# Golden rule: the window in time and the constant offset

## 1. Premises and conventions

A discrete state $|e\rangle$ of energy $E$ is coupled to a continuum of states $|k\rangle$ with energies $\varepsilon_k$. These states are orthonormal eigenstates of $H_0$, and $\sum_k$ includes integration over continuous labels. The Hamiltonian is $H=H_0+V$.

**Premise 1.** $V$ is constant in time, with $V_k=\langle k|V|e\rangle$, $\langle e|V|e\rangle=0$ and $\langle k|V|k'\rangle=0$. The system is in $|e\rangle$ at $t=0$.

**Premise 2.** The spectral density

$$J(\varepsilon)=\sum_k|V_k|^2\,\delta(\varepsilon-\varepsilon_k),\qquad \int J(\varepsilon)\,d\varepsilon=\hbar^2g^2, \tag{1}$$

is continuous, is positive at $\varepsilon=E$ and has finite total weight. The total coupling $g$ is an angular frequency. Energy integrals run over the whole real axis.

**Premise 3.** The memory kernel

$$K(\tau)=\frac1{\hbar^2}\int J(\varepsilon)\,e^{i(E-\varepsilon)\tau/\hbar}\,d\varepsilon \tag{2}$$

has finite moments $M_0$ and $M_1$, which define the bandwidth $D$:

$$M_0=\int_0^\infty|K|\,d\tau,\qquad M_1=\int_0^\infty\tau|K|\,d\tau,\qquad \frac{\hbar}{D}=\frac{M_1}{M_0}. \tag{3}$$

From (2), $K$ is continuous, $K(0)=g^2$ and $K(-\tau)=K(\tau)^*$, and $|K|$ does not depend on $E$. By Fourier inversion, Premise 3 makes $J$ bounded and continuously differentiable.

The golden-rule rate and the level shift are defined by

$$\Gamma(E)=\frac{2\pi}{\hbar}J(E),\qquad S(E)=\mathcal P\!\int\frac{J(\varepsilon)}{E-\varepsilon}\,d\varepsilon, \tag{4}$$

where $\mathcal P$ denotes the principal value. A prime on $\Gamma$ or $S$ means $d/dE$ at fixed function $J$, so $S'$ is dimensionless. $P(t)$ is the full probability of having left $|e\rangle$. $P_1(t)$ is its value from amplitudes of first order in $V$.

## 2. Amplitude equations

Expand the state as

$$|\psi(t)\rangle=c(t)\,e^{-iEt/\hbar}|e\rangle+\sum_k b_k(t)\,e^{-i\varepsilon_kt/\hbar}|k\rangle .$$

Projecting the Schrödinger equation on $\langle e|$ and $\langle k|$ gives

$$i\hbar\,\dot c=\sum_kV_k^*\,e^{i(E-\varepsilon_k)t/\hbar}\,b_k,\qquad i\hbar\,\dot b_k=V_k\,e^{-i(E-\varepsilon_k)t/\hbar}\,c .$$

Integrate the second equation with $b_k(0)=0$:

$$b_k(t)=-\frac{i}{\hbar}V_k\int_0^te^{-i(E-\varepsilon_k)s/\hbar}\,c(s)\,ds. \tag{5}$$

Insert this in the first equation. By (1) and (2), the sum over $k$ produces the kernel:

$$\dot c(t)=-\int_0^tK(t-s)\,c(s)\,ds,\qquad c(0)=1. \tag{6}$$

Conservation of the norm gives $P=\sum_k|b_k|^2=1-|c|^2$, and therefore $|c|\le1$.

## 3. First order

To first order in $V$, put $c=1$ in (5). Doing the time integral, squaring and summing over $k$ gives

$$P_1(t)=\int J(\varepsilon)\,\frac{4\sin^2[(E-\varepsilon)t/2\hbar]}{(E-\varepsilon)^2}\,d\varepsilon. \tag{7}$$

Since $J$ is integrable, Fubini's theorem allows the sum over $k$ to be done first instead:

$$P_1(t)=\int_0^t\!ds\int_0^t\!ds'\,K(s'-s).$$

In this square, the difference $\tau=s'-s$ occurs with weight $t-|\tau|$. Negative $\tau$ contributes the complex conjugate of positive $\tau$. Hence

$$P_1(t)=2\,\mathrm{Re}\,A(t),\qquad A(t)=\int_0^t(t-\tau)\,K(\tau)\,d\tau. \tag{8}$$

As $t\to0$, continuity of $K$ gives $A/t^2\to g^2/2$. The probability therefore starts as $P_1\simeq g^2t^2$, whatever the shape of the band.

## 4. The linear law and its offset

Write the integral in (8) as the integral to infinity minus the part beyond $t$. Each piece converges by Premise 3:

$$P_1(t)=2t\,\mathrm{Re}\!\int_0^\infty\!K\,d\tau-2\,\mathrm{Re}\!\int_0^\infty\!\tau K\,d\tau+R(t), \tag{9}$$

$$R(t)=2\,\mathrm{Re}\int_t^\infty(\tau-t)\,K(\tau)\,d\tau .$$

**Slope.** Insert a factor $e^{-\xi\tau/\hbar}$ with $\xi\to0^+$. Dominated convergence allows this because $M_0$ is finite. The time integral is

$$\int_0^\infty e^{[i(E-\varepsilon)-\xi]\tau/\hbar}\,d\tau=\frac{i\hbar}{E-\varepsilon+i\xi}.$$

The Sokhotski–Plemelj formula, $1/(x+i0)=\mathcal P(1/x)-i\pi\delta(x)$, applies because $J$ is integrable and continuously differentiable. With (4) it gives

$$\int_0^\infty K\,d\tau=\frac{i}{\hbar}\big[S-i\pi J(E)\big]=\frac{\Gamma}{2}+\frac{iS}{\hbar}. \tag{10}$$

The first term of (9) is thus $\Gamma t$.

**Offset.** From (2), $\partial K/\partial E=i\tau K/\hbar$. Because $M_1$ is finite, (10) may be differentiated under the integral sign. Multiplying the derivative by $-i\hbar$ gives

$$\int_0^\infty\tau K\,d\tau=S'-\frac{i\hbar}{2}\,\Gamma'. \tag{11}$$

The second term of (9) is thus $-2S'$.

**Remainder.** For $\tau\ge t$ we have $0\le\tau-t\le\tau$. So $R$ is bounded by the tail of the convergent integral $2M_1$:

$$\boxed{P_1(t)=\Gamma t-2\frac{dS}{dE}+R(t)},\qquad |R(t)|\le2\int_t^\infty\tau|K|\,d\tau\;\xrightarrow[t\to\infty]{}\;0. \tag{12}$$

The asymptote of $P_1$ is the straight line $\Gamma(t-t_0)$, which crosses zero at $t_0=2S'/\Gamma$.

**Sign of the offset.** For this step, let $J$ also be twice continuously differentiable near $E$. Put $x=|\varepsilon-E|$ in (7), and use

$$\int_0^\infty\frac{4\sin^2(xt/2\hbar)}{x^2}\,dx=\frac{\pi t}{\hbar}.$$

A constant density equal to $J(E)$ would therefore contribute $\Gamma t$. Subtracting this contribution leaves

$$P_1-\Gamma t=2\int_0^\infty\frac{N(x)}{x^2}\Big(1-\cos\frac{xt}{\hbar}\Big)dx,\qquad N(x)=J(E+x)+J(E-x)-2J(E).$$

$N$ is bounded and is of order $x^2$ at the origin, so $N/x^2$ is integrable. By the Riemann–Lebesgue lemma, the cosine term vanishes as $t\to\infty$. Comparison with (12) gives

$$-2S'=2\int_0^\infty\frac{N(x)}{x^2}\,dx. \tag{13}$$

The slope depends on $J$ at the single energy $E$, whereas the offset depends on the whole band. If $E$ lies at the global maximum of $J$, then $N\le0$ and the offset is negative.

## 5. The window in time

**Late times.** $P_1$ grows without bound while $P\le1$, so the difference between them has to be controlled. Define $G(u)=\int_0^uK\,d\tau$, which obeys $|G|\le M_0$. Integrating (6) once gives

$$1-c(t)=\int_0^tG(t-s)\,c(s)\,ds .$$

With $|c|\le1$ it follows that

$$|1-c(t)|\le M_0t. \tag{14}$$

Now write $c(s)=1-[1-c(s)]$ under the integral. Integration by parts shows that $\int_0^tG(u)\,du=A(t)$, so

$$1-c=A-r,\qquad r(t)=\int_0^tG(t-s)\,[1-c(s)]\,ds .$$

By (14), $|r|\le M_0^2t^2/2$. The identity $P=2\,\mathrm{Re}(1-c)-|1-c|^2$ and (8) then give

$$P-P_1=-2\,\mathrm{Re}\,r-|1-c|^2,\qquad |P-P_1|\le2M_0^2t^2. \tag{15}$$

This bound covers all higher orders in $V$ together.

**Early times.** The weight in (8) equals $t-\min(\tau,t)$ for every $\tau\ge0$. With (10), this yields

$$P_1-\Gamma t=-2\,\mathrm{Re}\int_0^\infty\min(\tau,t)\,K\,d\tau,\qquad |P_1-\Gamma t|\le2M_1. \tag{16}$$

**Both together.** Define the shape factor $\beta=2M_0/\Gamma$. By (10), $\beta\ge1$, with equality when $K$ is real and non-negative. By (3), $2M_1=\beta\hbar\Gamma/D$. Add (15) and (16) and divide by $\Gamma t$:

$$\left|\frac{P(t)}{\Gamma t}-1\right|\le\frac{\beta\hbar}{Dt}+\frac{\beta^2\,\Gamma t}{2}. \tag{17}$$

The first term comes from the finite memory of the continuum. The second comes from the depletion of $|e\rangle$. For $\beta$ of order one, both are small in the window

$$\boxed{\hbar/D\ll t\ll1/\Gamma}.$$

Such times exist when $\hbar\Gamma\ll D$. For general $\beta$, the sufficient condition is $\beta\hbar/D\ll t\ll1/(\beta^2\Gamma)$.

Keeping the offset, (12) and (15) give, under Premises 1–3 and for all $t\ge0$,

$$\big|P-(\Gamma t-2S')\big|\le|R(t)|+\tfrac12(\beta\Gamma t)^2. \tag{18}$$

## 6. Lorentzian band

Take a band with centre $E_c$ and half-width at half maximum $\hbar\kappa$, and define the detuning $\Delta=(E-E_c)/\hbar$:

$$J(\varepsilon)=\frac{\hbar^2g^2}{\pi}\,\frac{\hbar\kappa}{(\varepsilon-E_c)^2+\hbar^2\kappa^2}.$$

For $\tau>0$, close the contour of (2) in the lower half-plane. The pole at $\varepsilon=E_c-i\hbar\kappa$ gives

$$K(\tau)=g^2e^{-z\tau},\qquad z=\kappa-i\Delta. \tag{19}$$

Then $M_0=g^2/\kappa$ and $M_1=g^2/\kappa^2$, so Premise 3 holds. The bandwidth defined in (3) is the half-width, $D=\hbar\kappa$.

The integral in (10) equals $g^2/z$. Its real and imaginary parts give

$$\Gamma=\frac{2g^2\kappa}{\kappa^2+\Delta^2},\qquad S=\frac{\hbar g^2\Delta}{\kappa^2+\Delta^2},\qquad S'=g^2\,\frac{\kappa^2-\Delta^2}{(\kappa^2+\Delta^2)^2}, \tag{20}$$

and $\beta=1+\Delta^2/\kappa^2$. Integrating (8) by parts gives

$$P_1(t)=2g^2\,\mathrm{Re}\left[\frac tz-\frac{1-e^{-zt}}{z^2}\right]. \tag{21}$$

The constant term is $-2g^2\,\mathrm{Re}\,z^{-2}=-2S'$, in agreement with (12). It is negative for $|\Delta|<\kappa$, zero for $|\Delta|=\kappa$ and positive for $|\Delta|>\kappa$.

**Resonance.** From here on, $\Delta=0$. Then $\beta=1$ and

$$\boxed{P_1(t)=2g^2\left[\frac t\kappa-\frac{1-e^{-\kappa t}}{\kappa^2}\right]},\qquad \Gamma=\frac{2g^2}{\kappa},\qquad -2S'=-\frac{2g^2}{\kappa^2}. \tag{22}$$

In units with $\hbar=1$, $\kappa$ is $D$. The two limits are:

- For $\kappa t\ll1$, expansion of the exponential gives $P_1=g^2t^2(1-\kappa t/3+\dots)$.
- For $\kappa t\gg1$, the exponential dies out and $P_1\simeq\Gamma(t-1/\kappa)$.

The linear law is delayed by one memory time, $t_0=1/\kappa$. The shift $S$ vanishes on resonance, but its slope, and with it the offset, does not.

## 7. On resonance the window needs weak coupling

Define the relative deviation $\delta(t)=1-P/(\Gamma t)$, and fix a tolerance $0<\eta<1/2$. The window is the set of times at which $|\delta|\le\eta$.

**Sufficient condition.** On resonance, (17) reads

$$|\delta|\le\frac1{\kappa t}+\frac{g^2t}{\kappa}. \tag{23}$$

The right side is smallest at $t=1/g$, where it equals $2g/\kappa$. It equals $\eta$ at the roots of $g^2t^2-\eta\kappa t+1=0$:

$$t_\pm=\frac{\eta\kappa\pm\sqrt{\eta^2\kappa^2-4g^2}}{2g^2}. \tag{24}$$

If $g/\kappa<\eta/2$, the window therefore contains the interval $t_-\le t\le t_+$.

**Necessary condition.** The kernel is now real and positive, so $c$ is real and (6) gives $|\dot c|\le G(t)$. Hence $\dot P=-2c\dot c\le2G=\dot P_1$, and $P\le P_1$. With (22) and $e^{\kappa t}\ge1+\kappa t$,

$$\delta\ge\frac{1-e^{-\kappa t}}{\kappa t}\ge\frac1{1+\kappa t}.$$

Next, (14) gives $c\ge1-\Gamma t/2$. For $\Gamma t\le2$ this implies $P\le\Gamma t-(\Gamma t)^2/4$, that is, $\delta\ge\Gamma t/4$. For $\Gamma t>2$, the bound $P\le1$ gives $\delta>1/2$, which is outside the tolerance. Every time in the window thus satisfies

$$\frac{1-\eta}{\eta\kappa}\le t\le\frac{4\eta}{\Gamma},\qquad\text{which requires}\qquad\frac g\kappa\le\eta\sqrt{\frac2{1-\eta}}. \tag{25}$$

For the Lorentzian band on resonance, a window of tolerance $\eta$ therefore exists for $g/\kappa<\eta/2$ and does not exist for $g/\kappa>\eta\sqrt{2/(1-\eta)}$. Both thresholds are of order $\eta$.

**Resolving the offset.** From (22), $R=(2g^2/\kappa^2)e^{-\kappa t}$. The bound (18) becomes

$$\big|P-(\Gamma t-2S')\big|\le\frac{2g^2}{\kappa^2}\left(e^{-\kappa t}+g^2t^2\right). \tag{26}$$

The prefactor is the magnitude of the offset. The offset is thus the leading correction to $\Gamma t$ in the early part of the window, $1/\kappa\ll t\ll1/g$.

## 8. Solution to all orders on resonance

Differentiate (6) with $K=g^2e^{-\kappa\tau}$. The upper limit contributes $-g^2c$ and the kernel contributes $-\kappa\dot c$:

$$\ddot c+\kappa\dot c+g^2c=0,\qquad c(0)=1,\quad\dot c(0)=0 .$$

For $g<\kappa/2$, the two decay constants are real and distinct, and

$$c(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-},\qquad\lambda_\pm=\frac\kappa2\pm\sqrt{\frac{\kappa^2}4-g^2},\qquad P=1-c^2. \tag{27}$$

For $(\lambda_+-\lambda_-)t\gg1$, the slow term dominates:

$$c^2\simeq Z^2e^{-2\lambda_-t},\qquad Z=\frac{\lambda_+}{\lambda_+-\lambda_-}.$$

Expanding the square root in $g^2/\kappa^2$ gives

$$2\lambda_-=\Gamma\left[1+O(g^2/\kappa^2)\right],\qquad Z^2=1+\frac{2g^2}{\kappa^2}+O(g^4/\kappa^4).$$

To order $g^2$, therefore, $1-Z^2=-2S'$. The offset is the amount by which $1-Z^2e^{-2\lambda_-t}$, extrapolated back to $t=0$, differs from zero.

## 9. Illustration: a rubidium atom in a lossy cavity

Model the Rb atom as a two-level system, resonant with one cavity mode and coupled to it with strength $g$ in the rotating-wave approximation. The atom starts excited, and the cavity and the outside field start empty. Mirror loss is memoryless and damps the field amplitude at the rate $\kappa$. The model has no other decay channel.

Let $c$ be the amplitude for the excited atom with no photon, and $a$ the amplitude for the ground-state atom with one cavity photon. In the frame rotating at the atomic frequency, the model is

$$\dot c=-iga,\qquad\dot a=-igc-\kappa a .$$

The second equation gives $a(t)=-ig\int_0^te^{-\kappa(t-s)}c(s)\,ds$. Inserting this in the first reproduces (6) with the kernel (19) at $\Delta=0$. The lossy mode thus acts as a Lorentzian band with $D=\hbar\kappa$, and $P$ is the probability that the atom has emitted.

Take the assumed values $g/2\pi=$ 200 MHz and $\kappa/2\pi=$ 10 GHz. The results below belong to this model and are not data for rubidium.

- The coupling ratio is $g/\kappa=$ 0.0200.
- The memory time is $1/\kappa=$ 15.9 ps.
- The bound (23) is smallest at $1/g=$ 796 ps.
- The golden-rule lifetime is $1/\Gamma=$ 19.9 ns.
- The offset is $-2S'=$ −8.00 × 10⁻⁴.

In the table, $P_1$ comes from (22) and $P$ from (27).

| $\kappa t$ | $t$ (ps) | $\Gamma t$ | $\Gamma t-2S'$ | $P_1$ | $P$ |
|---|---|---|---|---|---|
| 0.1 | 1.59 | 8.00 × 10⁻⁵ | −7.20 × 10⁻⁴ | 3.87 × 10⁻⁶ | 3.87 × 10⁻⁶ |
| 2 | 31.8 | 0.00160 | 8.00 × 10⁻⁴ | 9.08 × 10⁻⁴ | 9.08 × 10⁻⁴ |
| 5 | 79.6 | 0.00400 | 0.00320 | 0.00321 | 0.00320 |
| 50 | 796 | 0.0400 | 0.0392 | 0.0392 | 0.0385 |
| 1000 | 1.59 × 10⁴ | 0.800 | 0.799 | 0.799 | 0.550 |

In the first row the growth is still close to quadratic, with $P/(g^2t^2)=$ 0.967.

In the third row the offset is resolved: $P-\Gamma t=$ −7.99 × 10⁻⁴. This agrees with $-2S'$ within the bound 1.3 × 10⁻⁵ given by (26).

The fourth row has $t=1/g$. There $\delta=$ 0.0386, just below the bound $2g/\kappa=$ 0.0400.

In the last row $P_1$ is still close to $\Gamma t$, but depletion has raised $\delta$ to 0.312.

For the tolerance $\eta=$ 0.1, (24) guarantees the linear law from 166 ps to 3.81 ns. Solving $\delta=\eta$ with (27) puts the edges of the window at 164 ps and 4.14 ns. These lie inside the limits 143 ps and 7.96 ns set by (25). At the same $\kappa$ and $\eta$, a window is guaranteed for $g/2\pi$ below 500 MHz and is excluded for $g/2\pi$ above 1.49 GHz.

The condition $\delta=\eta$ that fixes the edges of the window appears in the plot of $\delta$ against $t$, for $g/\kappa=$ 0.0200 and $1/\kappa=$ 15.9 ps, as two crossings of the line $\eta=$ 0.1. For $\kappa t\gg1$ the first-order deviation $1-P_1/(\Gamma t)$ falls as $1/(\kappa t)$, which is the constant offset divided by $\Gamma t$. The full deviation follows it at first, but depletion turns it upward near $t=1/g$; throughout the window it stays just below the bound (23).

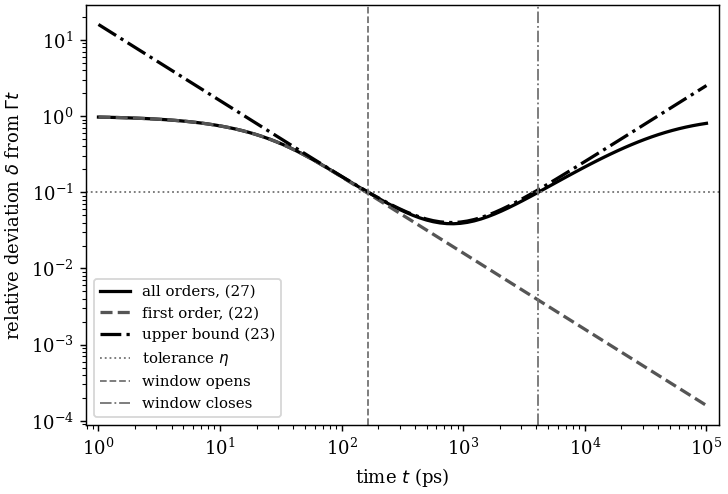

